# Strain transfer to a graphene strip

A graphene strip with free ends lies on a polymer film that is stretched once, without reversal, to strain $e_s$. The film pulls on the strip only through the interface, whose shear traction cannot exceed $\tau$. These are model calculations in which the strip does not disturb the film's strain.

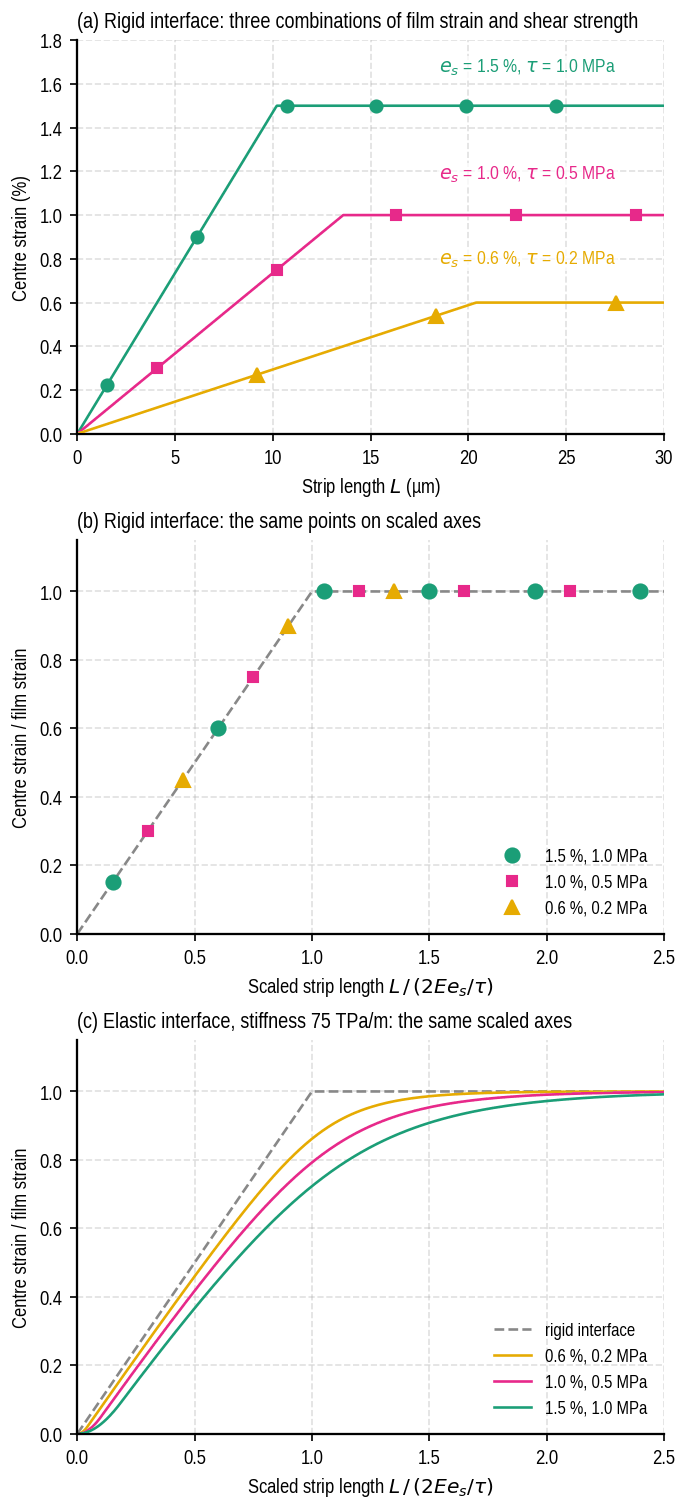

**(a), second teal circle.** Friction over half the strip supplies the tension at its centre, $\tau L/2$. Divide this by the strain at the circle: the result is the sheet's stiffness $E$, about 340 N/m.

**(a), the corners.** Here the centre catches up with the film, at $L = 2Ee_s/\tau$. From teal to yellow, $e_s$ falls 2.5-fold but $\tau$ falls fivefold, so the corner moves right. Check the factor on the axis.

**(b), the corner.** Measured in units of that length, all three cases share one line. A rigid interface has no other length to offer.

**(c), above 1.0 on the horizontal axis.** The curves separate. An interface of stiffness $k$ that gives elastically before slipping adds a second length, $\sqrt{E/k} \approx 2.1$ µm, the same for all three. Find the lowest curve, then its corner in (a): the shorter the slip length, the more this fixed length matters. Here the strongest interface strays furthest from the rigid limit.